# Lattice energy, bulk modulus and its pressure derivative in the Born–Mayer model

## The premises

**Student:** Opposite point charges attract at every distance. How can an ionic model give a crystal a size, let alone a stiffness?

**Lecturer:** By including a repulsion. We work in SI units with five premises.

1. The structure is rocksalt. Ions sit at the points $r(i,j,k)$ with integers $i,j,k$, so $r$ is the nearest-neighbour distance.
2. The ion at $(i,j,k)$ is a point charge $(-1)^{i+j+k}ze$, where $e$ is the elementary charge and $z$ does not depend on $r$.
3. Besides the Coulomb energy there is one interaction: each nearest-neighbour pair has the energy $b\exp(-r/\rho)$, with positive constants $b$ and $\rho$.
4. The ions are at rest, with neither thermal nor zero-point motion.
5. The deformation considered is a uniform change of $r$.

We seek the bulk energy $U(r)$ per formula unit, meaning one cation and one anion. Its zero is the state of free ions infinitely far apart.

## The energy

**Student:** Each ion interacts with infinitely many others. How does that become one term?

**Lecturer:** Every distance is $r$ times a pure number. The Coulomb energy of the ion at the origin with all the others is therefore $-A/r$, where

$$A=\frac{Mz^2e^2}{4\pi\varepsilon_0},\qquad M=-\sum_{(i,j,k)\ne(0,0,0)}\frac{(-1)^{i+j+k}}{\sqrt{i^2+j^2+k^2}}. \tag{1}$$

Here $\varepsilon_0$ is the vacuum permittivity, and $M$ is the Madelung constant referred to the nearest-neighbour distance.

**Student:** I object to that sum. A shell of radius $R$ holds a number of ions proportional to $R^2\,dR$, and each term falls as $1/R$. It does not converge absolutely.

**Lecturer:** Correct, so the order of summation belongs to the definition. Assemble the crystal from cubes of edge $r$, each carrying one eighth of the charge of each of its corner ions. Reflection in any of the three midplanes parallel to the faces reverses all charges of a cube. With coordinates $X,Y,Z$ measured from its centre, a moment $\sum qX^lY^mZ^n$ thus vanishes unless $l$, $m$ and $n$ are all odd. The lowest surviving moment is of third order, so the cube's potential falls off as $R^{-4}$. Since $\int^\infty R^2R^{-4}\,dR$ converges, the sum over cubes converges absolutely.

Now take the block of cubes with $|i|,|j|,|k|\le N$. Ions inside it count fully, those on faces with weight $1/2$, on edges with $1/4$ and at corners with $1/8$. The weighted sum gives 1.7518 for $N=2$, 1.7477 for $N=4$ and 1.7476 for $N=6$. We use the last value for $M$.

**Student:** A formula unit has two ions. Shouldn't its Coulomb energy be $-2A/r$?

**Lecturer:** Adding $-A/r$ for every ion counts each pair twice. Two ions times one half leaves $-A/r$. Likewise each ion has six nearest neighbours, which makes $2\times6/2=6$ repulsive pairs per formula unit. With $C=6b$,

$$U(r)=-\frac{A}{r}+C\exp(-r/\rho). \tag{2}$$

## Equilibrium and lattice energy

**Student:** Then there is no lowest energy. As $r\to0$ the exponential stays finite and the Coulomb term goes to $-\infty$.

**Lecturer:** True, and so we define the crystal as a local minimum of (2). Let us see when one exists. Primes denote derivatives with respect to $r$. The condition $U'(r_0)=0$ reads

$$\frac{A}{r_0^2}=\frac{C}{\rho}\exp(-r_0/\rho). \tag{3}$$

With $x=r_0/\rho$ this becomes

$$x^2\exp(-x)=\frac{A}{C\rho}.$$

The left side has the derivative $x(2-x)\exp(-x)$. It rises from zero to the maximum $4\exp(-2)$ at $x=2$ and then falls back towards zero. Provided that $A/(C\rho)<4\exp(-2)$, there are two stationary points, one with $x<2$ and one with $x>2$.

**Student:** And which is the crystal?

**Lecturer:** The second derivative decides. We shall need the third as well:

$$U''=-\frac{2A}{r^3}+\frac{C}{\rho^2}\exp(-r/\rho),\qquad U'''=\frac{6A}{r^4}-\frac{C}{\rho^3}\exp(-r/\rho).$$

Equation (3) fixes the repulsive energy at a stationary point:

$$C\exp(-x)=\frac{A\rho}{r_0^2}=\frac{A}{r_0x}. \tag{4}$$

Substituting this and $1/\rho=x/r_0$ gives

$$U''(r_0)=\frac{A}{r_0^3}(x-2),\qquad U'''(r_0)=-\frac{A}{r_0^4}(x^2-6). \tag{5}$$

The root with $x>2$ is the minimum. The other is the top of the barrier that separates it from the collapse you noticed. From here on $x>2$.

Inserting (4) into (2) gives the first result, $U_0=U(r_0)$:

$$\boxed{U_0=-\frac{Mz^2e^2}{4\pi\varepsilon_0r_0}\left(1-\frac1x\right)} \tag{6}$$

The lattice energy, defined as the work needed to separate the crystal into free ions, is the positive quantity $-U_0$ per formula unit.

**Student:** The strength $C$ has vanished. Surely a stronger repulsion matters.

**Lecturer:** It acts through $r_0$. Equation (4) trades the pair of parameters $C,\rho$ for the pair $r_0,x$. In those terms the repulsion cancels the fraction $1/x$ of the Coulomb energy.

## The bulk modulus

**Student:** Is the bulk modulus then just $U''$?

**Lecturer:** It is defined through the volume, so we must change variables. The conventional cubic cell has edge $2r$ and holds four formula units. The volume per formula unit is $v=8r^3/4=2r^3$, and $dv/dr=6r^2$. For a static lattice the work $-P\,dv$ done by the pressure equals $dU$, whence

$$P=-\frac{dU}{dv}=-\frac{U'}{6r^2}. \tag{7}$$

The bulk modulus is

$$B=-v\frac{dP}{dv}=-\frac r3\frac{dP}{dr}. \tag{8}$$

Differentiating (7) gives $dP/dr=-U''/(6r^2)+U'/(3r^3)$. Therefore

$$B=\frac{U''}{18r}-\frac{U'}{9r^2}=\frac{U''}{18r}+\frac23P. \tag{9}$$

At $r_0$ the pressure is zero, and (5) gives $B_0=A(x-2)/(18r_0^4)$. Writing out $A$, we have the second result:

$$\boxed{B_0=\frac{Mz^2e^2\,(x-2)}{72\pi\varepsilon_0r_0^4}} \tag{10}$$

**Student:** That looks backwards. The Coulomb term supplies the binding, yet its contribution here, the $-2$, is negative.

**Lecturer:** Binding depends on the value of a term, and stiffness on its curvature. The function $-A/r$ curves downward. In units of $A/r_0$ the repulsive energy is $1/x$, but each derivative multiplies it by $-x/r_0$. After one derivative it balances the Coulomb force. After two it contributes $x$ against the Coulomb term's $-2$, in units of $A/r_0^3$. The condition $x>2$ for a minimum is thus the condition $B_0>0$.

## The pressure derivative

**Student:** For $dB/dP$ I would differentiate $U''/(18r)$, since the last term in (9) is zero anyway.

**Lecturer:** Its value is zero at $r_0$, but its derivative with respect to $P$ is $2/3$, and you would lose that. Differentiate first and set $r=r_0$ afterwards. From (9),

$$\frac{dB}{dr}=\frac{U'''}{18r}-\frac{U''}{18r^2}+\frac23\frac{dP}{dr}.$$

At $r_0$ we have $dP/dr=-U''(r_0)/(6r_0^2)$. This is nonzero for $x>2$, so $P$ can replace $r$ as the variable near equilibrium. Dividing term by term,

$$\left(\frac{dB}{dP}\right)_0=-\frac{r_0U'''(r_0)}{3U''(r_0)}+\frac13+\frac23=1-\frac{r_0U'''(r_0)}{3U''(r_0)},$$

where the subscript means $P=0$. With (5) we obtain the third result:

$$\boxed{\left(\frac{dB}{dP}\right)_0=1+\frac{x^2-6}{3(x-2)}} \tag{11}$$

**Student:** Now the charge and the Madelung constant have gone too. Is that plausible?

**Lecturer:** At fixed $x$, both $B$ and $P$ are proportional to $A/r_0^4$, which cancels in $dB/dP$. The charge still enters through the value of $x$ that solves (3). Polynomial division turns (11) into

$$\left(\frac{dB}{dP}\right)_0=\frac{x+5}{3}-\frac{2}{3(x-2)}.$$

Its derivative with respect to $x$ is $1/3+2/[3(x-2)^2]$, which is positive. A repulsion of shorter range relative to $r_0$ therefore makes the modulus rise faster with pressure.

Equations (6), (10) and (11) hold under the five premises, at zero pressure and for $x>2$. The stability we have established is stability against small uniform changes of $r$.

## A numerical illustration: a model of CaO

**Student:** You have three formulas, but you know neither $\rho$ nor $C$. What can you calculate?

**Lecturer:** Given $z$ and $r_0$, one bulk modulus fixes both. For a rocksalt model of CaO, assume the charge number $z$ = 2 and the round distance $r_0$ = 0.24 nm. The compiled bulk modulus of CaO at 300 K is 111 GPa (listed by Santana, 2016), and we adopt it as the $B_0$ of the static model. Solving (10) for $x$ gives

$$x=2+\frac{72\pi\varepsilon_0r_0^4B_0}{Mz^2e^2},$$

which exceeds 2 for any positive $B_0$. The other quantities follow in turn.

| Quantity | Obtained from | Model value |
|---|---|---|
| Coulomb energy $-A/r_0$ | (1) | −41.9 eV |
| $x$ | (10) | 6.11 |
| Range $\rho$ | $r_0/x$ | 0.0393 nm |
| Repulsive energy $A/(r_0x)$ | (4) | 6.9 eV |
| Strength $C$ | (4) | 3.09 keV |
| Energy $U_0$ | (6) | −35.1 eV |
| $(dB/dP)_0$ | (11) | 3.54 |

The energies are per formula unit. The repulsion cancels 16.4 percent of the Coulomb energy and leaves a lattice energy of 3.38 MJ per mole of formula units.

How can so small a repulsive energy hold the ions apart? The plot shows $U(r)$ from (2) and its two terms for the CaO model, with $A$, $C$ and $\rho$ held fixed: at $r_0$ = 0.24 nm the repulsion is only 6.9 eV, but it is steep enough to cancel the slope of the Coulomb term. The Coulomb term thus sets most of the depth of the minimum, $U_0$ = −35.1 eV, while the upward curvature, and with it the positive $B_0$, comes from the repulsion.

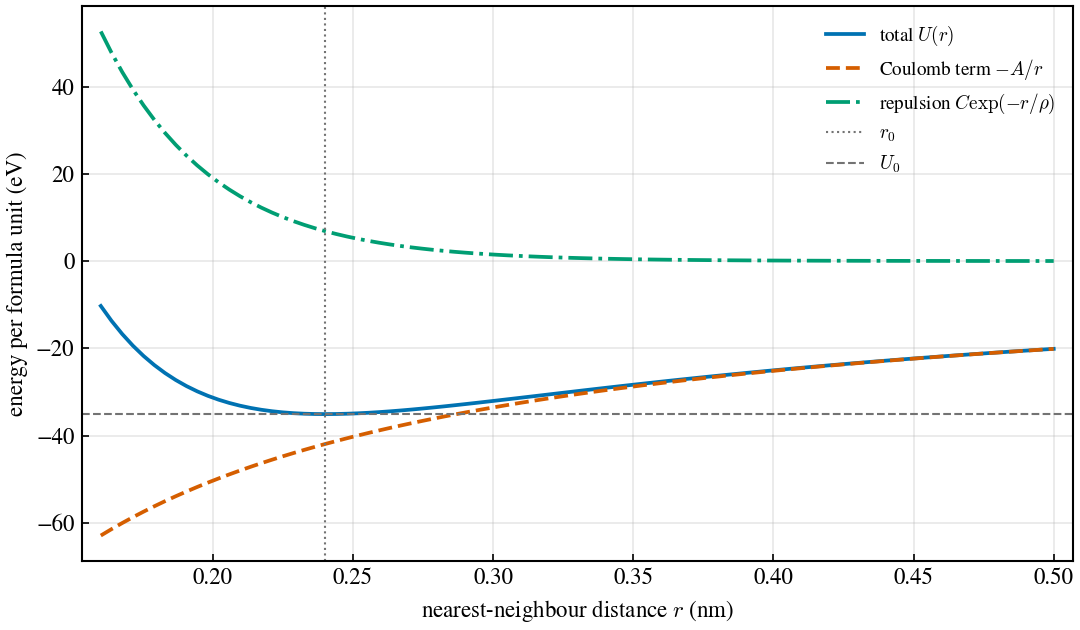

**Student:** Then reproducing the bulk modulus proves nothing, because you put it in.

**Lecturer:** Agreed. The outputs are $U_0$ and $(dB/dP)_0$. They rest on the assumed $z$ and $r_0$, so they are properties of the model.

**Student:** I would still like to see the slope without using (11).

**Lecturer:** Then compress the model. Keep $A$, $C$ and $\rho$ fixed and solve (7) numerically for $P$ = 0.1 GPa. The distance shrinks to 0.23993 nm, and (9) gives $B$ = 111.35 GPa. Under an equal tension the distance grows to 0.24007 nm, and $B$ = 110.65 GPa. The difference of the unrounded moduli divided by the difference of the pressures is 3.54, in agreement with the value 3.54 from (11).